# Cabinet exhaust flow required by a choked leak

**The result.** A gas of molar mass $M$ leaks from a cylinder through an orifice of area $A$ into a ventilated cabinet. The mole fraction of this gas in the mixed exhaust stays at or below $y$, with $0<y<1$, if the exhaust volume flow $E$ satisfies

$$E\;\ge\;\frac{n R T_a}{p_a\,y},\qquad n=C_d A p_0\sqrt{\frac{g}{M R T_0}}\left(\frac{2}{g+1}\right)^{\frac{g+1}{2(g-1)}} .$$

Here $n$ is the molar leak rate (amount per time), $p_0$ and $T_0$ are the pressure and temperature of the gas at rest in the cylinder, $p_a$ and $T_a$ are those of the mixed exhaust, $g=C_p/C_v>1$ is the ratio of the molar heat capacities of the leaking gas, and $C_d$ is the discharge coefficient. All pressures are absolute.

**The premises.**

1. The leaking gas and the exhaust mixture are ideal gases, and $g$ is constant.
2. The flow from the cylinder to the orifice is steady, one-dimensional, adiabatic and reversible, without shaft work or change of height. The passage narrows steadily from a wide inlet to its exit, where its area is $A$.
3. A jet that leaves the exit slower than sound has the pressure of its surroundings there. The surroundings are at $p_a$.
4. The real leak rate is $C_d$ times the rate of this ideal flow, with constant $C_d$.
5. The incoming air is free of the leaking gas. All leaked gas leaves through the exhaust, and none of it reacts.

## Comment 1, on "$E$": which flow is meant

$E$ is the volume flow of the whole mixture, leaked gas included, at $p_a$ and $T_a$. By the ideal-gas law it carries the total molar flow $p_aE/(RT_a)$. Let $x_s$ be the steady mole fraction of leaked gas in it. What enters by the leak must leave by the exhaust:

$$n = x_s\,\frac{p_aE}{RT_a}\quad\Longrightarrow\quad x_s=\frac{nRT_a}{p_aE}.$$

The demand $x_s\le y$ gives the stated inequality. Equality puts the exhaust at $y$ itself, so a fraction strictly below $y$ requires a strictly larger $E$.

The air intake is a different flow. The molar flow of air is the total minus $n$. At the limit the total is $n/y$, so the air, measured at $p_a$ and $T_a$, has the volume flow

$$E_{\text{air}}=\frac{nRT_a}{p_a}\left(\frac1y-1\right).$$

If a flow is quoted at another reference state $(p_r,T_r)$, the molar flow $n/y$ is what stays the same. The required value is then $nRT_r/(p_r y)$.

## Comment 2, on "mixed": what the fraction $y$ does not cover

The balance in Comment 1 compares two flows across the boundary of the cabinet. It therefore needs no assumption about mixing inside, provided that $x_s$ is the total flow of leaked gas in the duct divided by the total flow of mixture.

For the same reason it sets no limit on the mole fraction inside the cabinet. At the orifice the gas is undiluted and its mole fraction is 1. Along a path on which the mole fraction varies continuously from there to a place at $y$, every value between 1 and $y$ occurs. Satisfying the inequality thus dilutes the exhaust, but it does not exclude a flammable region near the leak.

## Comment 3, on the steady state: can the exhaust overshoot first?

For this question alone, add the premise that the cabinet, of free volume $V$, is uniformly mixed at constant $p_a$ and $T_a$. It then holds the constant total amount $p_aV/(RT_a)$. With mole fraction $x(t)$ inside and in the exhaust,

$$\frac{p_aV}{RT_a}\frac{dx}{dt}=n-x\,\frac{p_aE}{RT_a}
\quad\Longrightarrow\quad \frac{dx}{dt}=\frac{E}{V}\,(x_s-x).$$

For a leak that starts at $t=0$ in clean air, and for constant $n$ and $E$, the solution is

$$x(t)=x_s\left(1-e^{-Et/V}\right).$$

It rises towards $x_s$ and stays below it, so there is no overshoot.

A leak whose rate $n(t)$ varies but never exceeds its initial value $n$ obeys the same bound, because

$$x(t)=\frac{RT_a}{p_aV}\int_0^t n(s)\,e^{-E(t-s)/V}\,ds\;\le\;\frac{nRT_a}{p_aE}\left(1-e^{-Et/V}\right).$$

An emptying cylinder is such a case. While the leak is choked, $n$ is proportional to $p_0/\sqrt{T_0}$. If the cylinder gas stays at constant temperature, this falls with $p_0$. If the remaining gas expands adiabatically and reversibly, then $T_0\propto p_0^{(g-1)/g}$ and $p_0/\sqrt{T_0}\propto p_0^{(g+1)/(2g)}$, which also falls. The initial cylinder state is therefore the one to insert.

## Comment 4, on the speed of the gas: where the energy comes from

Let $p$, $T$ and $v$ be the pressure, temperature and speed at some cross section of the passage, and let $r=p/p_0$. From $C_p-C_v=R$ and $C_p=gC_v$ follows $C_p=gR/(g-1)$. In steady adiabatic flow without shaft work, molar enthalpy plus molar kinetic energy is conserved. The gas starts at rest, so

$$\tfrac12 Mv^2=C_p(T_0-T)=\frac{gR}{g-1}\,(T_0-T).$$

Reversible adiabatic flow keeps the molar entropy constant: $C_p\,dT/T-R\,dp/p=0$. Integration from the cylinder state gives $T/T_0=r^{R/C_p}=r^{(g-1)/g}$. Hence

$$v^2=\frac{2g}{g-1}\,\frac{RT_0}{M}\left(1-r^{(g-1)/g}\right).$$

The momentum equation gives the same speed. With density $\rho=\rho_0r^{1/g}$ and $p_0/\rho_0=RT_0/M$, Euler's equation $v\,dv=-dp/\rho$ integrates to

$$\frac{v^2}{2}=\frac{RT_0}{M}\int_r^1 u^{-1/g}\,du=\frac{RT_0}{M}\,\frac{g}{g-1}\left(1-r^{(g-1)/g}\right).$$

## Comment 5, on the flux: why it has a maximum

The molar flux is concentration times speed, $J=pv/(RT)$. The concentration is

$$\frac{p}{RT}=\frac{p_0}{RT_0}\,r^{\,1-(g-1)/g}=\frac{p_0}{RT_0}\,r^{1/g}.$$

Multiplication by $v$ gives

$$J(r)=p_0\sqrt{\frac{2g}{(g-1)MRT_0}}\;\sqrt{f(r)},\qquad f(r)=r^{2/g}-r^{(g+1)/g}.$$

As $r$ falls from 1, the gas speeds up but thins out. The derivative decides which effect wins:

$$f'(r)=\frac{r^{1/g}}{g}\left[\,2\,r^{-(g-1)/g}-(g+1)\right].$$

The bracket decreases as $r$ grows and vanishes at

$$r_*=\left(\frac{2}{g+1}\right)^{g/(g-1)} .$$

So $f$ rises below $r_*$ and falls above it, and $J$ has its single maximum $J_*$ at $r_*$.

At this point $T_*=2T_0/(g+1)$, and the speed formula becomes

$$v_*^2=\frac{2g}{g-1}\,\frac{RT_0}{M}\,\frac{g-1}{g+1}=\frac{gRT_*}{M}.$$

This is the square of the sound speed of an ideal gas at $T_*$. In general, the squared ratio of flow speed to local sound speed is $\frac{2}{g-1}\left(\frac{T_0}{T}-1\right)$. It is below 1 for $T>T_*$, that is, for $r>r_*$.

## Comment 6, on "choked": why the exit takes the maximum

A maximum of $J$ does not by itself show that the flow adopts it. The shape of the passage and the pressure outside settle the matter.

In the ideal steady flow the product of $J$ and the local area is the same at every cross section. The area shrinks downstream, so $J$ grows strictly up to the exit. Every upstream flux is therefore smaller than the exit flux, which is at most $J_*$. Hence $r$ cannot equal $r_*$ before the exit. It starts near 1 and varies continuously, so it stays above $r_*$ upstream, and the exit value satisfies $r_e\ge r_*$.

Now suppose that

$$\frac{p_a}{p_0}<r_* .$$

If $r_e$ were larger than $r_*$, the jet would leave slower than sound. Premise 3 would then require $r_e=p_a/p_0<r_*$, a contradiction. What remains is $r_e=r_*$: the exit is sonic and the flux is $J_*$. The cabinet pressure has dropped out of the leak rate. It remains in the final result because it converts moles to volume.

If instead $p_a/p_0\ge r_*$, the flux still cannot exceed $J_*$. The choked formula is then an upper bound on the leak, and the exhaust flow computed from it still satisfies the dilution demand.

How does the flux at the exit depend on the pressure in the cabinet? The plot shows $J(r_e)/J_*$ against $p_a/p_0$ for an assumed $g=$ 1.25, together with the flux $J(r)/J_*$ that would follow if the exit always took the outside pressure, $r=p_a/p_0$. Below $r_*=$ 0.555 the exit flux stays at its maximum while the other curve drops towards zero; above $r_*$, where the jet leaves slower than sound, the two coincide and fall to zero at equal pressures.

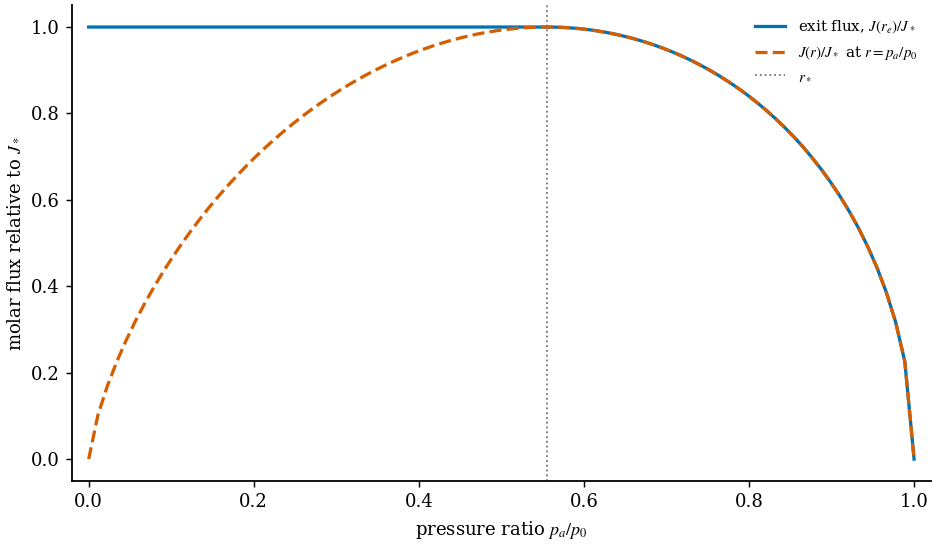

## Comment 7, on the odd exponent

Write $q=2/(g+1)$, so that $r_*^{(g-1)/g}=q$ and $r_*^{2/g}=q^{2/(g-1)}$. Then

$$f(r_*)=r_*^{2/g}\left(1-r_*^{(g-1)/g}\right)=q^{2/(g-1)}\,\frac{g-1}{g+1}.$$

The factor $g-1$ cancels in the flux, and $2/(g+1)$ supplies one more power of $q$:

$$J_*=p_0\sqrt{\frac{g}{MRT_0}\;q^{\,1+2/(g-1)}}
=p_0\sqrt{\frac{g}{MRT_0}}\;q^{\frac{g+1}{2(g-1)}} ,$$

since $1+2/(g-1)=(g+1)/(g-1)$ and the root halves the exponent. Premise 4 gives $n=C_dAJ_*$, which is the stated leak rate. Together with Comment 1 this completes the derivation.

## Comment 8, on $M$ under the root

The formula for $n$ counts moles and contains $1/\sqrt M$. The mass leak rate is $Mn$ and contains $\sqrt M$. Using the mass formula in the dilution balance without dividing by $M$ would give a quantity of the wrong dimension.

When $T_a=T_0=T$, the minimum flow takes a form that is easy to check:

$$E_{\min}=\frac{C_dA}{y}\,\frac{p_0}{p_a}\,\sqrt{\frac{gRT}{M}}\;\left(\frac{2}{g+1}\right)^{\frac{g+1}{2(g-1)}} .$$

It is an area times a sound speed, multiplied by pure numbers. For a round orifice, $A=\pi d^2/4$, so doubling the diameter $d$ quadruples the required flow. Halving $y$ doubles it.

## Illustration: a silane cylinder

A cylinder holds silane at 50 bar and 298 K. The orifice diameter is 0.15 mm. The exhaust is at 1.0 bar and 298 K, and the prescribed limit is $y=$ 0.004. This limit is a condition of the exercise, not a flammability limit of silane. The molecular mass is 32.117 amu. The model assumes $g=$ 1.25, $C_d=$ 0.8 and a free cabinet volume of 0.5 m³. The results belong to this ideal-gas model.

**Choking.** The critical ratio is $r_*=$ 0.555, while $p_a/p_0=$ 0.0200. The second is smaller, so the leak is choked.

**Leak rate.** The orifice area is 0.0177 mm², and

$$n=C_dAJ_*$$

gives 0.00521 mol/s. At exhaust conditions this is a volume flow $nRT_a/p_a$ of 1.29 × 10⁻⁴ m³/s.

**Exhaust flow.** Division by $y$ gives

$$E_{\min}=\frac{nRT_a}{p_ay},$$

which is 0.0323 m³/s, or 116 m³ per hour. A practical setting derived from this value must be rounded upward to keep the inequality.

**Effect of the assumed $g$.** With all other inputs unchanged, an assumed $g$ of 1.15 gives 113 m³ per hour, and an assumed $g$ of 1.35 gives 119 m³ per hour.

**Approach to the limit.** At $E=E_{\min}$ and a constant leak rate, the uniformly mixed cabinet of Comment 3 reaches 95 percent of $y$ after 46.4 s. The exhaust fraction then continues to rise towards $y$ without exceeding it.